\section*{Pull-rate and gradient tolerance of the defect-free window}

\subsection*{Statement}

A silicon crystal of radius $R$ grows from its melt at the pull rate $v>0$. At the distance $r$ from the axis the temperature falls from the interface into the solid with the axial gradient $G(r)>0$, a continuous function with least value $G_{\min}$ and greatest value $G_{\max}$. The equilibrium concentrations of vacancies and self-interstitials at the melting temperature are $C_{Ve}$ and $C_{Ie}$, and their difference $\Delta C=C_{Ve}-C_{Ie}$ is positive. The \emph{residual} $C_{\mathrm{res}}$ is the concentration of point defects left after recombination, counted positive for vacancies and negative for interstitials. The \emph{linearised residual law} is
\begin{equation}\label{eq:law}
C_{\mathrm{res}}(r)=\Delta C\left(1-\frac{\xi_c\,G(r)}{v}\right),
\end{equation}
where $\xi_c$ is the critical value of $v/G$. Vacancies up to $a\,\Delta C$ and interstitials up to $b\,\Delta C$ are taken to leave no harmful defects, so that material is called \emph{defect-free} when
\begin{equation}\label{eq:crit}
-b\,\Delta C\le C_{\mathrm{res}}\le a\,\Delta C ,\qquad 0<a<1,\quad b>0 .
\end{equation}
The \emph{defect-free window} is the set of pull rates at which \eqref{eq:crit} holds at every radius. The first three results below follow from \eqref{eq:law} and \eqref{eq:crit}; the fourth relates them to the transport model from which \eqref{eq:law} is obtained.

\paragraph{1. Window.} The whole cross-section is defect-free if and only if
\begin{equation}\label{eq:window}
v_-\le v\le v_+,\qquad v_-=\frac{\xi_c\,G_{\max}}{1+b},\qquad v_+=\frac{\xi_c\,G_{\min}}{1-a}.
\end{equation}

\paragraph{2. Gradient tolerance.} A single pull rate that serves the whole cross-section exists if and only if
\begin{equation}\label{eq:main}
\rho\equiv\frac{G_{\max}}{G_{\min}}\le\rho_*\equiv\frac{1+b}{1-a}.
\end{equation}

\paragraph{3. Pull-rate tolerance.} When \eqref{eq:main} holds, the pull rate may depart from the middle of the window, in either direction, by the fraction
\begin{equation}\label{eq:tol}
\varepsilon_0=\frac{\rho_*-\rho}{\rho_*+\rho}=\frac{g_*-g}{1-g\,g_*},
\end{equation}
where the relative half-spread $g$ of the gradient and its limit $g_*$ are
\begin{equation}\label{eq:g}
g=\frac{G_{\max}-G_{\min}}{G_{\max}+G_{\min}},\qquad g_*=\frac{a+b}{2+b-a}.
\end{equation}
If the pull rate is uncertain by the fraction $\pm\varepsilon$ and the level of the whole gradient profile, independently, by the fraction $\pm\eta$, a nominal pull rate that keeps every combination defect-free exists if and only if
\begin{equation}\label{eq:budget}
\operatorname{artanh}g+\operatorname{artanh}\varepsilon+\operatorname{artanh}\eta\le\operatorname{artanh}g_* .
\end{equation}

\paragraph{4. Relation to the transport model.} For every solution of the model set out below, the residual equals the right side of \eqref{eq:law} multiplied by a factor $\gamma$ with $0<\gamma<1$. Conditions \eqref{eq:window}, \eqref{eq:main} and \eqref{eq:budget}, which are necessary and sufficient under the linearised law, therefore remain sufficient in that model.

\subsection*{Premises}

The coordinate $z\ge0$ is the distance from the interface into the crystal along the pulling direction, and a prime denotes $d/dz$. The local concentrations of vacancies and interstitials are $C_V(z)$ and $C_I(z)$, the melting temperature is $T_m$, and $k_B$ is the Boltzmann constant.

\begin{enumerate}
\item[P1.] Growth is steady. The melt level and the shape of the interface are stationary, so that the solid moves away from the interface with the same speed $v$ at every radius. Each column of material at fixed $r$ is independent of its neighbours: the model has no radial diffusion.

\item[P2.] The defects are carried with the solid and diffuse by Fick's law with constant diffusivities $D_V$ and $D_I$. Within the solid they are created and destroyed in vacancy--interstitial pairs, and the model has no other source or sink. The later fate of the survivors enters through the criterion \eqref{eq:crit}.

\item[P3.] Pair reactions are in local equilibrium: the product $C_VC_I$ equals the product of the two equilibrium concentrations at the local temperature. Each equilibrium concentration follows an Arrhenius law with a constant prefactor. The formation energies are $E_V$ and $E_I$, and their mean is $E=(E_V+E_I)/2>0$.

\item[P4.] The reciprocal temperature in a column is linear in $z$,
\begin{equation}\label{eq:T}
\frac{1}{T(z)}=\frac{1}{T_m}+\frac{G\,z}{T_m^2},
\end{equation}
which gives $T(0)=T_m$ and $T'(0)=-G$.

\item[P5.] The interface holds both species in equilibrium, $C_V(0)=C_{Ve}$ and $C_I(0)=C_{Ie}$. As $z\to\infty$ the concentrations tend to finite limits and their gradients tend to zero.

\item[P6.] At the melting temperature vacancies have the larger concentration and interstitials the larger product of diffusivity and concentration:
\begin{equation}\label{eq:Q}
\Delta C>0,\qquad Q\equiv D_IC_{Ie}-D_VC_{Ve}>0 .
\end{equation}
Together these inequalities imply $D_I>D_V$. The sum of the two products is written $S=D_IC_{Ie}+D_VC_{Ve}$.
\end{enumerate}

The linearised law needs one further premise, the closure L, which is stated where it is used.

\subsection*{The conserved flux}

Let $U(z)$ be the net rate of pair recombination per unit volume. By P1 and P2 the steady balances of the two species are
\begin{equation}\label{eq:balance}
vC_V'-D_VC_V''=-U,\qquad vC_I'-D_IC_I''=-U .
\end{equation}
The same $U$ stands in both, because each event removes one defect of each kind, and it cancels on subtraction. With
\begin{equation}
n=C_V-C_I,\qquad w=D_VC_V-D_IC_I ,
\end{equation}
the difference of the balances reads $vn'-w''=0$. One integration gives
\begin{equation}\label{eq:J}
J=v\,n-w'=\text{constant}.
\end{equation}
Here $J$ is the flux of vacancies minus the flux of interstitials. Far from the interface $w'$ vanishes by P5 and $n$ tends to the residual, so
\begin{equation}\label{eq:res}
C_{\mathrm{res}}=\lim_{z\to\infty}n(z)=\frac{J}{v}.
\end{equation}

By P3 the product of the concentrations is proportional to $\exp(-2E/k_BT)$. Inserting \eqref{eq:T} and fixing the constant at the interface gives
\begin{equation}\label{eq:product}
C_VC_I=C_{Ve}C_{Ie}\,e^{-2z/\ell},\qquad \ell=\frac{k_BT_m^2}{E\,G}.
\end{equation}
The product tends to zero, so at most one species survives. Its concentration is $|C_{\mathrm{res}}|$, and the sign of $J$ tells which species it is.

Any two positive concentrations that obey \eqref{eq:product} and the interface values of P5 can be written with a single unknown function $u(z)$:
\begin{equation}\label{eq:u}
C_V=C_{Ve}\,e^{-z/\ell+u},\qquad C_I=C_{Ie}\,e^{-z/\ell-u},\qquad u(0)=0 .
\end{equation}
The function $u$ is half the logarithm of the factor by which $C_V/C_I$ has changed from its interface value.

\subsection*{The critical ratio and the linearised law}

Consider first the profiles with $u=0$ throughout, along which both species decay with the same length $\ell$. They give
\begin{equation}\label{eq:nc}
n_c=\Delta C\,e^{-z/\ell},\qquad w_c=-Q\,e^{-z/\ell},
\end{equation}
and hence
\begin{equation}\label{eq:Jc}
v\,n_c-w_c'=\left(v\,\Delta C-\frac{Q}{\ell}\right)e^{-z/\ell}
=\Delta C\,(v-\xi_cG)\,e^{-z/\ell}.
\end{equation}
The last step uses the value of $\ell$ from \eqref{eq:product} and defines
\begin{equation}\label{eq:xic}
\xi_c=\frac{Q}{\Delta C\,\ell\,G}=\frac{E}{k_BT_m^2}\,\frac{D_IC_{Ie}-D_VC_{Ve}}{C_{Ve}-C_{Ie}} .
\end{equation}
This quantity is positive by P6. It contains neither $v$ nor $G$, and so has the same value in every column. Equation \eqref{eq:J} requires the expression \eqref{eq:Jc} to be independent of $z$, which is the case if and only if $v=\xi_cG$. At that pull rate the profiles with $u=0$ solve the problem, with $J=0$ and no residual. They are called the critical solution.

At any other pull rate, $J$ can be evaluated at the interface. Differentiating \eqref{eq:u} gives
\begin{equation}
C_V'(0)=C_{Ve}\left[-\frac{1}{\ell}+u'(0)\right],\qquad
C_I'(0)=C_{Ie}\left[-\frac{1}{\ell}-u'(0)\right],
\end{equation}
so that $w'(0)=Q/\ell+S\,u'(0)$. With $n(0)=\Delta C$, equation \eqref{eq:J} becomes
\begin{equation}\label{eq:J0}
J=\Delta C\,(v-\xi_cG)-S\,u'(0).
\end{equation}

\paragraph{Closure L.} In evaluating the interface flux, the two gradients are given the form that they have in the critical solution, $-C_{Ve}/\ell$ and $-C_{Ie}/\ell$. That is, the term in $u'(0)$ is dropped from \eqref{eq:J0}.

The flux is then linear in $v$ and $G$. The term $v\,\Delta C$ is the vacancy excess carried in by the moving solid, and the term $-\Delta C\,\xi_cG=-Q/\ell$ is the net diffusion of interstitials from the interface. Division by $v$ according to \eqref{eq:res} gives the linearised law \eqref{eq:law}. Its range of validity, and that of results 1 to 3, is that of P1 to P6 together with L.

\subsection*{Proof of the window and of the gradient tolerance}

Insert \eqref{eq:law} into \eqref{eq:crit} and divide by $\Delta C>0$:
\begin{equation}
-b\le 1-\frac{\xi_cG(r)}{v}\le a .
\end{equation}
Subtracting 1 and changing the signs reverses the inequalities,
\begin{equation}\label{eq:band}
1-a\le\frac{\xi_cG(r)}{v}\le 1+b .
\end{equation}
The left inequality is the vacancy limit and the right one the interstitial limit. Since $a<1$, all three members are positive, and taking reciprocals gives the pull rates that suit the column at $r$:
\begin{equation}\label{eq:local}
\frac{\xi_cG(r)}{1+b}\le v\le\frac{\xi_cG(r)}{1-a}.
\end{equation}

By P1 all columns share one $v$, which must therefore lie in the intersection of the intervals \eqref{eq:local}. Both ends of such an interval increase with $G$. The greatest of the lower ends belongs to the column with $G_{\max}$ and equals $v_-$; the least of the upper ends belongs to the column with $G_{\min}$ and equals $v_+$. A pull rate lies in every interval if and only if it lies between these two values, which proves \eqref{eq:window}. The steepest gradient thus sets the slowest admissible rate through the interstitial limit, and the shallowest gradient sets the fastest through the vacancy limit.

The ratio of the two ends is
\begin{equation}\label{eq:ratio}
\frac{v_+}{v_-}=\frac{1+b}{1-a}\,\frac{G_{\min}}{G_{\max}}=\frac{\rho_*}{\rho}.
\end{equation}
The window contains at least one pull rate if and only if this ratio is at least 1, which proves \eqref{eq:main}.

The critical ratio has cancelled in \eqref{eq:ratio}. At given $a$ and $b$ the limit $\rho_*$ is therefore independent of the diffusivities and formation energies, and the shape of $G(r)$ between its extremes does not enter. Multiplying the whole profile by a common factor multiplies $v_-$ and $v_+$ by that factor, and can neither open nor close the window.

At $\rho=\rho_*$ the window is a single pull rate, at which the residual is $a\,\Delta C$ where $G=G_{\min}$ and $-b\,\Delta C$ where $G=G_{\max}$. For $\rho>\rho_*$ the order of the ends is reversed, $v_+<v_-$. Every pull rate then violates at least one limit, and a rate with $v_+<v<v_-$ violates both, in different parts of the same cross-section.

\subsection*{Proof of the pull-rate tolerance}

Let the pull rate take any value from $v_0(1-\varepsilon)$ to $v_0(1+\varepsilon)$ about a nominal value $v_0$. Let the gradient be $\lambda G(r)$, with a factor $\lambda$ that is common to all radii and takes any value from $1-\eta$ to $1+\eta$. Here $0\le\varepsilon<1$ and $0\le\eta<1$, and each combination of pull rate and gradient is a steady state in the sense of P1.

The window for a given $\lambda$ runs from $\lambda v_-$ to $\lambda v_+$. The slowest pull must clear the highest lower end, and the fastest pull must stay within the lowest upper end:
\begin{equation}\label{eq:corners}
v_0(1-\varepsilon)\ge(1+\eta)\,v_-,\qquad v_0(1+\varepsilon)\le(1-\eta)\,v_+ .
\end{equation}
These inequalities bound $v_0$ from below and from above. A value satisfying both exists if and only if the lower bound does not exceed the upper one. With \eqref{eq:ratio} this condition is
\begin{equation}\label{eq:productbudget}
\rho\;\frac{1+\varepsilon}{1-\varepsilon}\;\frac{1+\eta}{1-\eta}\le\rho_* .
\end{equation}
The definitions \eqref{eq:g} are equivalent to
\begin{equation}\label{eq:rhog}
\rho=\frac{1+g}{1-g},\qquad \rho_*=\frac{1+g_*}{1-g_*},
\end{equation}
the second because $(\rho_*-1)/(\rho_*+1)=(a+b)/(2+b-a)$. Each factor of \eqref{eq:productbudget} now has the form $(1+x)/(1-x)$, whose logarithm is $2\operatorname{artanh}x$. Taking half the logarithm of \eqref{eq:productbudget} proves \eqref{eq:budget}. Radial spread, pull-rate error and gradient drift thus draw on one allowance, which $a$ and $b$ fix.

The largest $\varepsilon$ turns both relations \eqref{eq:corners} into equalities. Their sum gives the nominal rate, and their difference divided by their sum gives the tolerance:
\begin{equation}\label{eq:v0}
v_0=\frac{(1+\eta)v_-+(1-\eta)v_+}{2},\qquad
\varepsilon_{\max}=\frac{(1-\eta)v_+-(1+\eta)v_-}{(1-\eta)v_++(1+\eta)v_-}.
\end{equation}
For $\eta=0$ the nominal rate is the middle of the window, and the tolerance is $\varepsilon_0=(v_+-v_-)/(v_++v_-)$. Equation \eqref{eq:ratio} turns this into the first form of \eqref{eq:tol}. Inserting \eqref{eq:rhog} and clearing the denominators gives
\begin{equation}
\varepsilon_0=\frac{(1+g_*)(1-g)-(1-g_*)(1+g)}{(1+g_*)(1-g)+(1-g_*)(1+g)}=\frac{g_*-g}{1-g\,g_*},
\end{equation}
which is the second form. The tolerance equals $g_*$ for a uniform gradient and falls to zero at $g=g_*$. For general $\eta$, dividing the numerator and denominator in \eqref{eq:v0} by $v_++v_-$ gives
\begin{equation}\label{eq:epsmax}
\varepsilon_{\max}=\frac{\varepsilon_0-\eta}{1-\varepsilon_0\,\eta},\qquad \eta\le\varepsilon_0 .
\end{equation}

\subsection*{Leaving the window with a parabolic profile}

Let the gradient rise from the axis to the rim as
\begin{equation}\label{eq:parabola}
G(r)=G_{\min}\left[1+(\rho-1)\frac{r^2}{R^2}\right],\qquad \rho>1 .
\end{equation}
By \eqref{eq:band} the vacancy limit is exceeded where $G<(1-a)v/\xi_c=G_{\min}v/v_+$, which is a core $r<r_V$. The interstitial limit is exceeded where $G>(1+b)v/\xi_c=\rho\,G_{\min}v/v_-$, which is an outer ring $r>r_I$. Equating \eqref{eq:parabola} to these two thresholds gives
\begin{equation}\label{eq:radii}
r_V=R\sqrt{\frac{v/v_+-1}{\rho-1}},\qquad
r_I=R\sqrt{\frac{\rho\,v/v_--1}{\rho-1}} .
\end{equation}
The first expression applies for $v_+\le v\le\rho v_+$ and the second for $v_-/\rho\le v\le v_-$, the ranges in which the radii lie between $0$ and $R$.

\subsection*{Proof of the relation to the transport model}

Now drop the closure L and take any solution of P1 to P6. Subtract the profiles \eqref{eq:nc} from those given by \eqref{eq:u}, and use $1-e^{-u}=(e^u-1)e^{-u}$:
\begin{equation}\label{eq:dn}
n-n_c=e^{-z/\ell}\,(e^u-1)\left(C_{Ve}+C_{Ie}e^{-u}\right),
\end{equation}
\begin{equation}\label{eq:y}
y\equiv w-w_c=e^{-z/\ell}\,(e^u-1)\left(D_VC_{Ve}+D_IC_{Ie}e^{-u}\right).
\end{equation}
Hence $n-n_c=m\,y$, with
\begin{equation}\label{eq:m}
m(z)=\frac{C_{Ve}+C_{Ie}e^{-u}}{D_VC_{Ve}+D_IC_{Ie}e^{-u}} .
\end{equation}
The reciprocal of $m$ is a mean of $D_V$ and $D_I$ with positive weights, so $1/D_I<m<1/D_V$ whatever $u$ may be. Subtracting \eqref{eq:Jc} from \eqref{eq:J} gives
\begin{equation}\label{eq:ode}
y'-v\,m\,y=\Delta C\,(v-\xi_cG)\,e^{-z/\ell}-J .
\end{equation}
The integrating factor of this equation is
\begin{equation}
W(z)=\exp\left(-v\int_0^z m(s)\,ds\right),\qquad 0<W(z)\le e^{-vz/D_I},
\end{equation}
and multiplication by it turns the left side into $(Wy)'$. The product $Wy$ vanishes at $z=0$ because $u(0)=0$. It vanishes at infinity because $y$ is bounded by P5 while $W$ tends to zero. The integral of $W$ times the right side of \eqref{eq:ode} over all $z$ is therefore zero. Solving for $J$ and using \eqref{eq:res} gives
\begin{equation}\label{eq:gamma}
C_{\mathrm{res}}=\gamma\,\Delta C\left(1-\frac{\xi_cG}{v}\right),\qquad
\gamma=\frac{\int_0^\infty W(z)\,e^{-z/\ell}\,dz}{\int_0^\infty W(z)\,dz}.
\end{equation}
The factor $\gamma$ is a mean of $e^{-z/\ell}$ with a positive weight, so $0<\gamma<1$. The residual of the transport model thus lies between zero and the value \eqref{eq:law}. The interval \eqref{eq:crit} contains zero, so whenever it contains the value \eqref{eq:law} it also contains the value \eqref{eq:gamma}. This proves result 4. Comparison with \eqref{eq:J0} shows that the closure L amounts to putting $\gamma=1$.

The limit of $\gamma$ at the critical ratio can be found in closed form. Integrate $(Wy)'$ from $z$ to infinity, and use $|e^{-s/\ell}-\gamma|<1$ and $W(s)/W(z)\le e^{-v(s-z)/D_I}$ for $s\ge z$. The result is
\begin{equation}
|y(z)|\le D_I\,\Delta C\left|1-\frac{\xi_cG}{v}\right| .
\end{equation}
At fixed $z$, the function $y$ increases strictly with $u$ and vanishes at $u=0$. Hence $u\to0$ at each $z$ as $v\to\xi_cG$. Then $m\to(C_{Ve}+C_{Ie})/S$ and $v\ell\to Q/\Delta C$, so that $W\to e^{-pz/\ell}$ with the constant $p$ given below. The bound on $W$ allows the limit to be taken under the integrals by dominated convergence, and $\gamma$ tends to
\begin{equation}\label{eq:gc}
\gamma_c=\frac{\ell/(p+1)}{\ell/p}=\frac{p}{1+p},\qquad
p=\frac{Q}{S}\,\frac{C_{Ve}+C_{Ie}}{C_{Ve}-C_{Ie}} .
\end{equation}

To first order in $1-\xi_cG/v$, the residual of the transport model is therefore $\gamma_c$ times the value \eqref{eq:law}. If $a<\gamma_c$ and this tangent law is adopted in place of \eqref{eq:law}, the proofs of results 1 to 3 hold with $a/\gamma_c$ and $b/\gamma_c$ in place of $a$ and $b$. The limit on the gradient ratio then becomes
\begin{equation}\label{eq:tangent}
\rho_*^{\mathrm{tan}}=\frac{\gamma_c+b}{\gamma_c-a}=1+\frac{a+b}{\gamma_c-a}.
\end{equation}
It exceeds $\rho_*=1+(a+b)/(1-a)$, and it tends to $\rho_*$ as $\Delta C/(C_{Ve}+C_{Ie})\to0$ at fixed $Q/S$, since $p$ then grows without bound.

\subsection*{Numerical illustration}

A crystal of diameter $300$~mm is to be pulled as perfect silicon, that is, defect-free over its whole cross-section, with $a=0.03$ and $b=0.05$. Under the linearised law, \eqref{eq:main} and \eqref{eq:g} give
\begin{equation}
\frac{G_{\max}}{G_{\min}}\le 1.0825,\qquad g_*=3.96\,\% .
\end{equation}
The steepest gradient may exceed the shallowest by at most $8.25\,\%$. These figures follow from $a$ and $b$ alone.

To obtain pull rates, take a model crystal with the assumed parameters $T_m=1700$~K, $E=4$~eV, $C_{Ve}=6.0 \times 10^{14}\ \mathrm{cm^{-3}}$, $C_{Ie}=5.0 \times 10^{14}\ \mathrm{cm^{-3}}$, $D_V=3.0 \times 10^{-5}\ \mathrm{cm^2/s}$ and $D_I=3.0 \times 10^{-4}\ \mathrm{cm^2/s}$, which satisfy P6. Assume also the profile \eqref{eq:parabola} with $G_{\min}=4$~K/mm and $\rho=1.04$. The figures that follow are those of this model.

Equation \eqref{eq:xic} gives $\xi_c=0.1272\ \mathrm{mm^2/(K\,min)}$, and the decay length on the axis is $\ell=15.6$~mm. The harmless residuals extend to $3.0 \times 10^{12}\ \mathrm{cm^{-3}}$ of vacancies and $5.0 \times 10^{12}\ \mathrm{cm^{-3}}$ of interstitials. Since $\rho<\rho_*$, the window is open. Its ends and its middle from \eqref{eq:window}, with the residuals from \eqref{eq:law}, are as follows.

\begin{center}
\begin{tabular}{lccc}
\hline
 & $v$ (mm/min) & $C_{\mathrm{res}}/\Delta C$ on the axis & $C_{\mathrm{res}}/\Delta C$ at the rim\\
\hline
lower end $v_-$ & $0.5040$ & $-0.0096$ & $-0.0500$\\
middle & $0.5143$ & $0.0106$ & $-0.0290$\\
upper end $v_+$ & $0.5246$ & $0.0300$ & $-0.0088$\\
\hline
\end{tabular}
\end{center}

The half-spread of the gradient is $g=1.96\,\%$, and \eqref{eq:tol} leaves a pull-rate tolerance of $\varepsilon_0=2.00\,\%$, or $\pm0.0103$~mm/min. The radial spread has used about half of the tolerance that a uniform gradient would allow. An assumed drift of the gradient level by $\eta=1.0\,\%$ in either direction reduces the tolerance, by \eqref{eq:epsmax}, to $1.00\,\%$ about the nominal rate $0.5142$~mm/min given by \eqref{eq:v0}.

With no drift, a pull rate $1.0\,\%$ above $v_+$ produces, by \eqref{eq:radii}, a core of radius $75.0$~mm in which the vacancy limit is exceeded. A pull rate the same fraction below $v_-$ exceeds the interstitial limit from $r=129$~mm out to the rim at $150$~mm.

For the same parameters \eqref{eq:gc} gives $p=8.64$ and $\gamma_c=0.896$, so the tangent law \eqref{eq:tangent} puts the limit on the gradient ratio at $1.092$. The stricter limit $1.082$ of the linearised law is sufficient in the transport model by result 4, and every pull rate from $0.5040$ to $0.5246$~mm/min leaves the whole cross-section of the model crystal defect-free.

The defect-free window is a wedge that narrows as the gradient ratio $\rho$ grows: at fixed $G_{\min}=4$ K/mm, $a=0.03$ and $b=0.05$, the vacancy limit holds its upper end $v_+$ constant, while the interstitial limit raises its lower end $v_-$ in proportion to $\rho$. Under the linearised law the two ends meet at $\rho_*=1.0825$, beyond which no pull rate serves the whole cross-section. The tangent law gives a slightly wider wedge, which contains the first and closes at $\rho_*^{\mathrm{tan}}=1.092$.

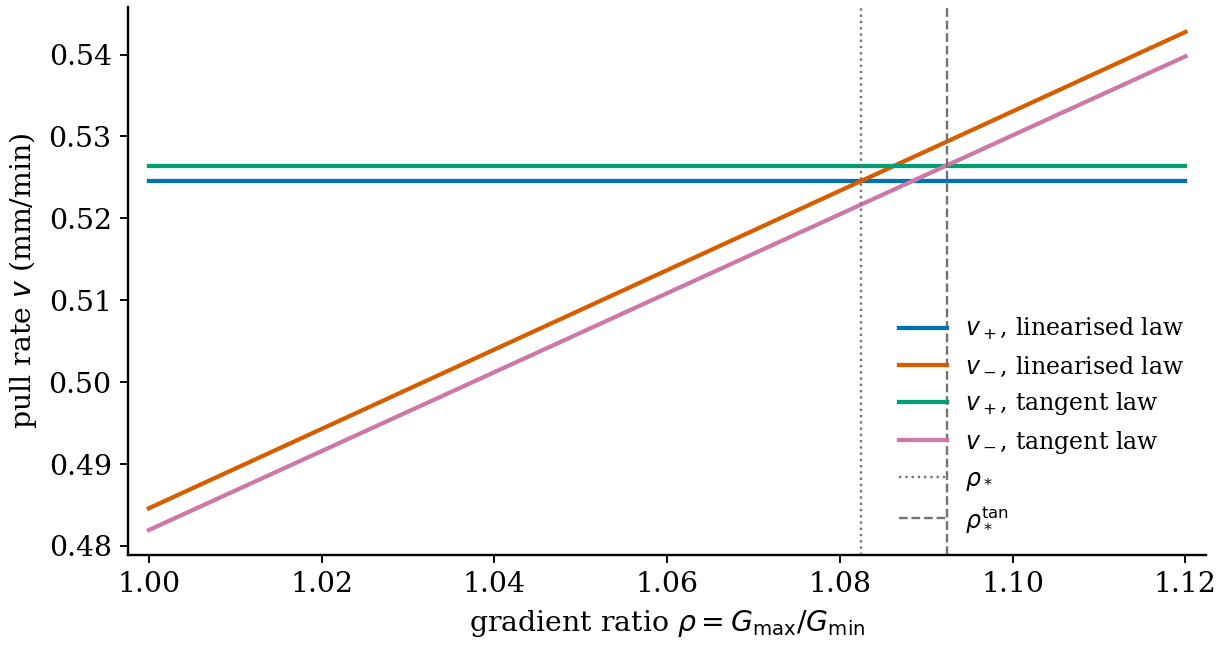

